\section*{Premises and conventions}

I want the coupling of an electron in one ellipsoidal valley to the longitudinal (LA) and transverse (TA) acoustic branches, as a function of the phonon direction, and then the direction averages that enter a scattering rate. The setting is an L valley of germanium. The unit vector $\mathbf a$ points along the valley axis, which is a $\langle111\rangle$ direction. With $\mathbf k$ measured from the valley bottom, the energy is
\begin{equation}
E(\mathbf k)=\frac{\hbar^2}{2}\left(\frac{k_\parallel^2}{m_l}+\frac{k_\perp^2}{m_t}\right),
\label{eq:band}
\end{equation}
where $\parallel$ and $\perp$ refer to $\mathbf a$, and $m_l>m_t$.

My premises are these.
\begin{enumerate}
\item The band edge is nondegenerate apart from spin. It follows the local strain to first order, and every state of the valley shifts by the same amount as its bottom.
\item The lattice is an isotropic elastic continuum of density $\rho$. For each wave vector $\mathbf q=q\hat{\mathbf q}$ there is one mode polarised along $\hat{\mathbf q}$ with speed $v_L$, and there are two modes polarised across $\hat{\mathbf q}$ with the common speed $v_T$. I write $C_L=\rho v_L^2$ and $C_T=\rho v_T^2$.
\item Phonons are in equilibrium at temperature $T$ with $\hbar\omega\ll k_BT$, and I drop $\hbar\omega$ from the energy balance. The coupling is unscreened, electrons stay in their valley, and rates follow from Fermi's golden rule.
\end{enumerate}

For a displacement field $\mathbf u(\mathbf r)$ I use the tensor strain
\begin{equation}
e_{ij}=\tfrac12\left(\partial_iu_j+\partial_ju_i\right),
\label{eq:strain}
\end{equation}
so extension is positive and $\operatorname{tr}e$ is the first-order relative change of volume. A positive $\delta E$ raises the band edge.

\section*{The two constants of the valley}

To first order the shift is linear in the strain,
\begin{equation}
\delta E=\sum_{ij}D_{ij}e_{ij},
\label{eq:linear}
\end{equation}
and since $e$ is symmetric I may take $D$ symmetric. The antisymmetric part of $\partial_iu_j$ is a local rigid rotation. It turns the valley axis but does not change the energy of the valley bottom, so it makes no contribution.

The valley is mapped onto itself by a rotation $R$ through a third of a turn about $\mathbf a$. Hence $D$ commutes with $R$. From $R\mathbf a=\mathbf a$ I get $R(D\mathbf a)=D\mathbf a$. The vectors left fixed by $R$ are the multiples of $\mathbf a$, so $D\mathbf a=\lambda_\parallel\mathbf a$.

Because $D$ is symmetric, it also maps the plane normal to $\mathbf a$ into itself, and it has an eigenvector $\mathbf v$ there, with eigenvalue $\lambda_\perp$. The vector $R\mathbf v$ is then an eigenvector with the same eigenvalue. It is not parallel to $\mathbf v$, so the two span the plane and $D$ acts on the whole plane as the number $\lambda_\perp$. With $\Xi_d=\lambda_\perp$ and $\Xi_u=\lambda_\parallel-\lambda_\perp$ this reads
\begin{equation}
D=\Xi_d\,\mathbf 1+\Xi_u\,\mathbf a\mathbf a^{\mathsf T},
\qquad
\delta E=\Xi_d\operatorname{tr}e+\Xi_u\,\mathbf a\cdot e\cdot\mathbf a .
\label{eq:shift}
\end{equation}
Thus $\Xi_d$ is the shift per unit extension across the axis, and $\Xi_d+\Xi_u$ is the shift per unit extension along it.

\section*{One plane wave}

I insert a wave with unit polarisation vector $\hat{\mathbf e}$ and amplitude $A$,
\begin{equation}
\mathbf u=A\,\hat{\mathbf e}\,\sin(\mathbf q\cdot\mathbf r),
\qquad
\partial_iu_j=qA\,\hat q_i\hat e_j\cos(\mathbf q\cdot\mathbf r).
\label{eq:wave}
\end{equation}
The strain is the symmetric part of this gradient:
\begin{equation}
e_{ij}=\tfrac12qA\left(\hat q_i\hat e_j+\hat q_j\hat e_i\right)\cos(\mathbf q\cdot\mathbf r).
\end{equation}
Its trace contains $\hat{\mathbf q}\cdot\hat{\mathbf e}$. In $\mathbf a\cdot e\cdot\mathbf a$ the two terms are equal, which cancels the factor $1/2$. Equation \eqref{eq:shift} becomes
\begin{equation}
\delta E=qA\,\Xi\cos(\mathbf q\cdot\mathbf r),
\qquad
\Xi=\hat{\mathbf e}\cdot D\hat{\mathbf q}
=\Xi_d\,\hat{\mathbf e}\cdot\hat{\mathbf q}
+\Xi_u(\mathbf a\cdot\hat{\mathbf e})(\mathbf a\cdot\hat{\mathbf q}).
\label{eq:coupling}
\end{equation}
All the direction dependence sits in $\Xi$, which I call the angular deformation potential of the mode. Let $\theta$ be the angle between $\hat{\mathbf q}$ and $\mathbf a$, so that $\mathbf a\cdot\hat{\mathbf q}=\cos\theta$.

\paragraph{LA mode.} Here $\hat{\mathbf e}=\hat{\mathbf q}$, and
\begin{equation}
\Xi_{LA}(\theta)=\Xi_d+\Xi_u\cos^2\theta .
\label{eq:LA}
\end{equation}

\paragraph{TA modes.} Here $\hat{\mathbf e}\cdot\hat{\mathbf q}=0$ and the $\Xi_d$ term drops out. The two transverse modes are degenerate, so I may choose their polarisations freely in the plane normal to $\hat{\mathbf q}$. For $\sin\theta\neq0$ I put the first into the plane of $\hat{\mathbf q}$ and $\mathbf a$:
\begin{equation}
\hat{\mathbf e}_1=\frac{\mathbf a-\hat{\mathbf q}\cos\theta}{\sin\theta},
\qquad
\mathbf a\cdot\hat{\mathbf e}_1=\frac{1-\cos^2\theta}{\sin\theta}=\sin\theta .
\end{equation}
The second, $\hat{\mathbf e}_2$, is normal to both $\hat{\mathbf q}$ and $\mathbf a$, so $\mathbf a\cdot\hat{\mathbf e}_2=0$. Therefore
\begin{equation}
\Xi_{TA,1}(\theta)=\Xi_u\sin\theta\cos\theta,
\qquad
\Xi_{TA,2}=0 .
\label{eq:TA}
\end{equation}
Reversing $\hat{\mathbf e}_1$ reverses the sign of $\Xi_{TA,1}$ but leaves its square alone. For $\sin\theta=0$ every transverse polarisation is normal to $\mathbf a$ and both modes are uncoupled, in agreement with \eqref{eq:TA}.

If I turn the transverse pair by an angle $\chi$ about $\hat{\mathbf q}$, the two couplings become $\Xi_u\sin\theta\cos\theta\cos\chi$ and, up to sign, $\Xi_u\sin\theta\cos\theta\sin\chi$. The sum of their squares does not depend on $\chi$. The uncoupled mode thus belongs to my choice of basis, while the summed transverse strength
\begin{equation}
\Xi_{TA}^2(\theta)=\Xi_u^2\sin^2\theta\cos^2\theta
\label{eq:TAsum}
\end{equation}
does not. From here on $\Xi_{TA}^2$ means this sum over both transverse modes.

\paragraph{Two checks.} The three polarisations form an orthonormal basis, so the squares of $\hat{\mathbf e}\cdot D\hat{\mathbf q}$ must add up to the squared length of $D\hat{\mathbf q}=\Xi_d\hat{\mathbf q}+\Xi_u\cos\theta\,\mathbf a$:
\begin{equation}
\Xi_{LA}^2+\Xi_{TA}^2=\Xi_d^2+\left(2\Xi_d\Xi_u+\Xi_u^2\right)\cos^2\theta .
\label{eq:sum}
\end{equation}
Squaring \eqref{eq:LA} and adding \eqref{eq:TAsum} gives the same, because the $\cos^4\theta$ terms cancel.

For the second check I take $\mathbf a=(1,1,1)/\sqrt3$ and $\hat{\mathbf q}=(0,0,1)$. Then $\cos\theta=1/\sqrt3$ and $\sin\theta=\sqrt{2/3}$. The polarisation $(1,1,0)/\sqrt2$ lies in the plane of $\mathbf a$ and $\hat{\mathbf q}$, and \eqref{eq:coupling} gives it $\Xi=\sqrt2\,\Xi_u/3$, which equals $\Xi_u\sin\theta\cos\theta$. The polarisation $(1,-1,0)/\sqrt2$ is normal to $\mathbf a$ and gives zero.

\section*{Spherical averages}

Let $\langle\cdot\rangle$ be the average over all directions $\hat{\mathbf q}$ with equal weight per solid angle. With $\mu=\cos\theta$ uniform on $[-1,1]$,
\begin{equation}
\langle\mu^2\rangle=\tfrac12\int_{-1}^{1}\mu^2\,d\mu=\tfrac13,
\qquad
\langle\mu^4\rangle=\tfrac12\int_{-1}^{1}\mu^4\,d\mu=\tfrac15 .
\end{equation}
Expanding the squares of \eqref{eq:LA} and \eqref{eq:TA} and averaging term by term, I obtain
\begin{equation}
\langle\Xi_{LA}^2\rangle=\Xi_d^2+\tfrac23\Xi_d\Xi_u+\tfrac15\Xi_u^2,
\qquad
\langle\Xi_{TA}^2\rangle=\left(\tfrac13-\tfrac15\right)\Xi_u^2=\tfrac{2}{15}\Xi_u^2 .
\label{eq:averages}
\end{equation}

\section*{What a negative $\Xi_d$ does}

Completing the square in \eqref{eq:averages} gives
\begin{equation}
\langle\Xi_{LA}^2\rangle=\left(\Xi_d+\tfrac13\Xi_u\right)^2+\tfrac{4}{45}\Xi_u^2 .
\label{eq:square}
\end{equation}
For fixed $\Xi_u>0$ the longitudinal average is smallest at the negative value $\Xi_d=-\Xi_u/3$, and it does not vanish there. Comparing with $2\Xi_u^2/15=6\Xi_u^2/45$, I find that the transverse average exceeds the longitudinal one when
\begin{equation}
\left|\Xi_d+\tfrac13\Xi_u\right|<\sqrt{\tfrac{2}{45}}\;\Xi_u .
\label{eq:window}
\end{equation}
Since $2/45<1/9$, this condition requires $\Xi_d<0$.

For $-\Xi_u<\Xi_d<0$ the longitudinal coupling also changes sign with direction. It vanishes on the cone
\begin{equation}
\cos^2\theta_0=-\Xi_d/\Xi_u ,
\label{eq:node}
\end{equation}
and on this cone the transverse coupling has the magnitude
\begin{equation}
\left|\Xi_{TA,1}(\theta_0)\right|=\Xi_u\sqrt{\cos^2\theta_0(1-\cos^2\theta_0)}
=\sqrt{-\Xi_d(\Xi_u+\Xi_d)} .
\label{eq:nodeTA}
\end{equation}

\section*{From coupling to scattering rate}

In a crystal of volume $V$ a mode has the quantum amplitude $\sqrt{\hbar/(2\rho V\omega)}$ in front of $e^{i\mathbf q\cdot\mathbf r}$ and its conjugate. The squared matrix elements for absorption and emission are therefore $\hbar q^2\Xi^2/(2\rho V\omega)$ times $N$ and $N+1$, where $N$ is the Bose occupation. A transition $\mathbf k\to\mathbf k'$ with $\mathbf q=\mathbf k'-\mathbf k$ absorbs a phonon $\mathbf q$ or emits a phonon $-\mathbf q$. Both have the same $\Xi^2$ and, without $\hbar\omega$ in the energy balance, the same final energy. I add them, with $2N+1=\coth(x/2)$, $x=\hbar\omega/k_BT$ and $\omega=v_\lambda q$:
\begin{equation}
\frac{\hbar q^2\Xi_\lambda^2}{2\rho V\omega}(2N+1)
=\frac{k_BT\,\Xi_\lambda^2}{C_\lambda V}\;\frac x2\coth\frac x2
\;\longrightarrow\;\frac{k_BT\,\Xi_\lambda^2}{C_\lambda V}
\qquad(x\to0).
\label{eq:matrix}
\end{equation}
The limit contains the direction of $\mathbf q$ but not its length. Averaging the golden-rule rate over all initial states on the surface of energy $E$, I get
\begin{equation}
\overline{\Gamma}_\lambda(E)=\frac{2\pi}{\hbar}\,k_BT\,g(E)\,
\frac{\langle\Xi_\lambda^2\rangle_E}{C_\lambda},
\label{eq:rate}
\end{equation}
where $g(E)$ is the density of states of the valley per volume and spin. The bracket $\langle\cdot\rangle_E$ is an average over pairs of states on the energy surface. What remains is the distribution of $\hat{\mathbf q}$ over such pairs.

\section*{Directions of $\mathbf q$ on an ellipsoid}

I scale the wave vector by $k_\parallel=\sqrt{m_l/m_e}\,w_\parallel$ and $k_\perp=\sqrt{m_t/m_e}\,w_\perp$, where $m_e$ is the electron mass. The energy becomes $\hbar^2w^2/2m_e$, and the volume element changes by a constant factor. States on the energy surface are thus spread evenly over a sphere in $\mathbf w$. For independent $\mathbf w$ and $\mathbf w'$ on this sphere, the distribution of $\mathbf p=\mathbf w'-\mathbf w$ is unchanged by any common rotation, so the direction of $\mathbf p$ is uniform.

Let $c$ be the cosine of the angle between $\mathbf p$ and $\mathbf a$. Undoing the scaling gives $q_\parallel^2\propto m_lc^2$ and $q_\perp^2\propto m_t(1-c^2)$, hence
\begin{equation}
\cos^2\theta=\frac{m_lc^2}{m_lc^2+m_t(1-c^2)}=\frac{(1+\beta)c^2}{1+\beta c^2},
\qquad \beta=\frac{m_l}{m_t}-1 .
\label{eq:map}
\end{equation}
For $\beta\to0$ this is $\cos^2\theta=c^2$, and $\langle\cdot\rangle_E$ becomes the spherical average. The averages \eqref{eq:averages} therefore enter the rate \eqref{eq:rate} directly when the energy surface is a sphere.

For $\beta>0$ I need $J_1=\langle\cos^2\theta\rangle_E$ and $J_2=\langle\cos^4\theta\rangle_E$. I rewrite \eqref{eq:map} as
\begin{equation}
\cos^2\theta=\frac{1+\beta}{\beta}\left(1-\frac1{1+\beta c^2}\right).
\end{equation}
By symmetry $c$ may be taken uniform on $[0,1]$. The first integral is
\begin{equation}
\tau=\int_0^1\frac{dc}{1+\beta c^2}=\frac{\arctan\sqrt\beta}{\sqrt\beta}.
\end{equation}
The second follows from
\begin{equation}
\frac{d}{dc}\,\frac{c}{1+\beta c^2}=\frac{2}{(1+\beta c^2)^2}-\frac{1}{1+\beta c^2},
\end{equation}
which integrates to
\begin{equation}
\int_0^1\frac{dc}{(1+\beta c^2)^2}=\frac12\left(\frac1{1+\beta}+\tau\right).
\end{equation}
With these,
\begin{equation}
J_1=\frac{1+\beta}{\beta}(1-\tau),
\qquad
J_2=\left(\frac{1+\beta}{\beta}\right)^2\left[1-\frac32\tau+\frac1{2(1+\beta)}\right],
\label{eq:J}
\end{equation}
and the averages for the ellipsoid are
\begin{equation}
\langle\Xi_{LA}^2\rangle_E=\Xi_d^2+2\Xi_d\Xi_uJ_1+\Xi_u^2J_2,
\qquad
\langle\Xi_{TA}^2\rangle_E=\Xi_u^2(J_1-J_2).
\label{eq:ellipsoid}
\end{equation}

\section*{Isotropic stiffnesses for a cubic crystal}

The rate needs $C_L$ and $C_T$, while a cubic crystal has $C_{11}$, $C_{12}$ and $C_{44}$. For a wave along the unit vector $\mathbf n$ the Christoffel matrix $G$ has the entries $G_{ii}=C_{11}n_i^2+C_{44}(1-n_i^2)$ and $G_{ij}=(C_{12}+C_{44})n_in_j$ for $i\neq j$. I define the isotropic substitute by taking $C_L$ as the spherical average of $\mathbf n\cdot G\mathbf n$ and $2C_T$ as the average of the rest of the trace. First,
\begin{equation}
\mathbf n\cdot G\mathbf n=C_{11}\sum_in_i^4+(C_{12}+2C_{44})\sum_{i\neq j}n_i^2n_j^2 .
\end{equation}
Each $n_i^4$ averages to $1/5$, so the first sum averages to $3/5$. The two sums add up to $(\sum_in_i^2)^2=1$, so the second averages to $2/5$. The trace of $G$ is $C_{11}+2C_{44}$ for every direction. Hence
\begin{equation}
C_L=\frac{3C_{11}+2C_{12}+4C_{44}}5,
\qquad
C_T=\frac{C_{11}-C_{12}+3C_{44}}5 .
\label{eq:stiff}
\end{equation}
The combination $C_L-\frac43C_T$ equals $(C_{11}+2C_{12})/3$, so the substitute keeps the bulk modulus of the cubic crystal.

\section*{Numerical illustration: a model L valley in germanium}

For the lattice I use the compiled constants of Ge listed by Råsander (2015): $C_{11}=129$~GPa, $C_{12}=48$~GPa and $C_{44}=67$~GPa. Equation \eqref{eq:stiff} gives $C_L=150$~GPa and $C_T=56.4$~GPa.

For the valley I use assumed parameters: $\Xi_u=16$~eV, $\Xi_d=-6$~eV and the mass ratio $m_l/m_t=20$. The results below belong to this model valley.

The longitudinal coupling runs from $\Xi_d=-6$~eV across the axis to $\Xi_d+\Xi_u=10.0$~eV along it. By \eqref{eq:node} it vanishes at $\theta_0=52.2$ degrees from the axis, where \eqref{eq:nodeTA} gives a transverse coupling of 7.75~eV.

The transverse coupling is close to its maximum where the longitudinal one passes through zero, and it vanishes both along and across the axis. The curves show $\Xi_{LA}$ and $\Xi_{TA,1}$ from \eqref{eq:LA} and \eqref{eq:TA} against the phonon angle $\theta$, with $\Xi_u=16$~eV and $\Xi_d=-6$~eV held fixed.

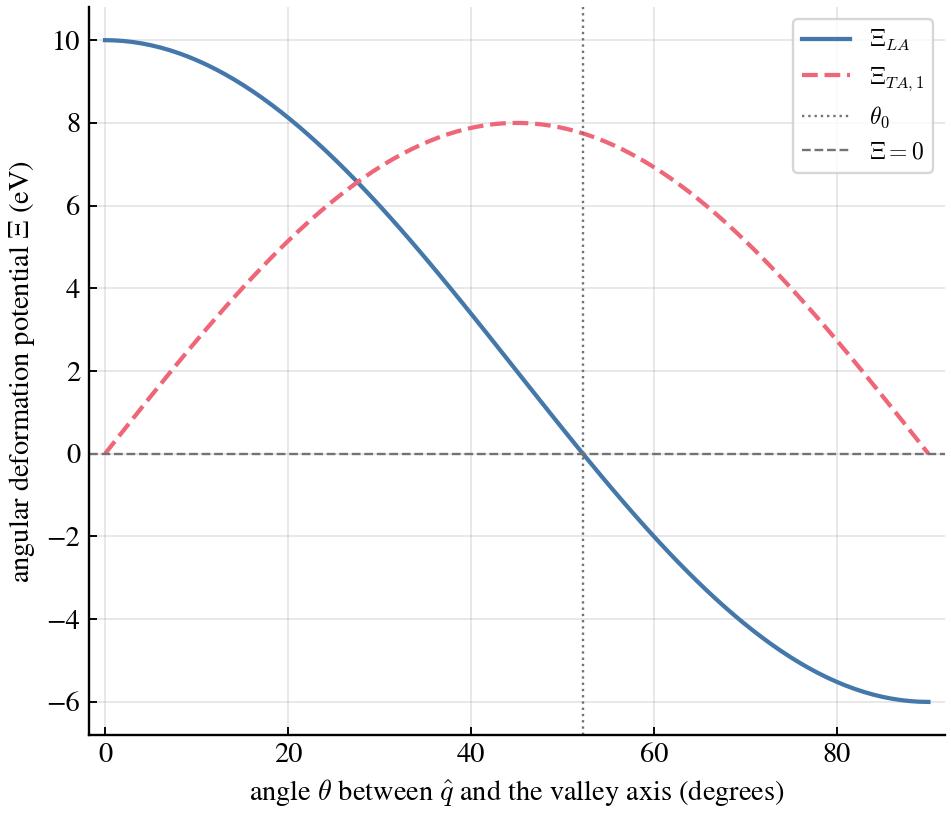

The mass ratio gives $J_1=0.728$ and $J_2=0.623$, to be compared with $1/3$ and $1/5$ for the sphere. The elongated energy surface thus shifts the weight towards phonons along the axis. From \eqref{eq:averages} and \eqref{eq:ellipsoid} I obtain the averages below. The last column is the transverse share of the rate \eqref{eq:rate},
\begin{equation}
P_T=\frac{\langle\Xi_{TA}^2\rangle/C_T}{\langle\Xi_{TA}^2\rangle/C_T+\langle\Xi_{LA}^2\rangle/C_L},
\label{eq:share}
\end{equation}
with the bracket of the respective row.

\begin{center}
\begin{tabular}{lccc}
Energy surface & $\langle\Xi_{LA}^2\rangle$ (eV$^2$) & $\langle\Xi_{TA}^2\rangle$ (eV$^2$) & $P_T$\\
\hline
sphere & 23.2 & 34.1 & 0.797\\
ellipsoid & 55.7 & 26.9 & 0.562
\end{tabular}
\end{center}

With the spherical weight the transverse average is the larger one, as \eqref{eq:window} requires for these constants. With the weight of the ellipsoid the order is reversed. The transverse modes still carry more than half of the acoustic scattering rate in both rows; for the ellipsoid this is because $C_T$ is smaller than $C_L$ and stands in the denominator of \eqref{eq:rate}.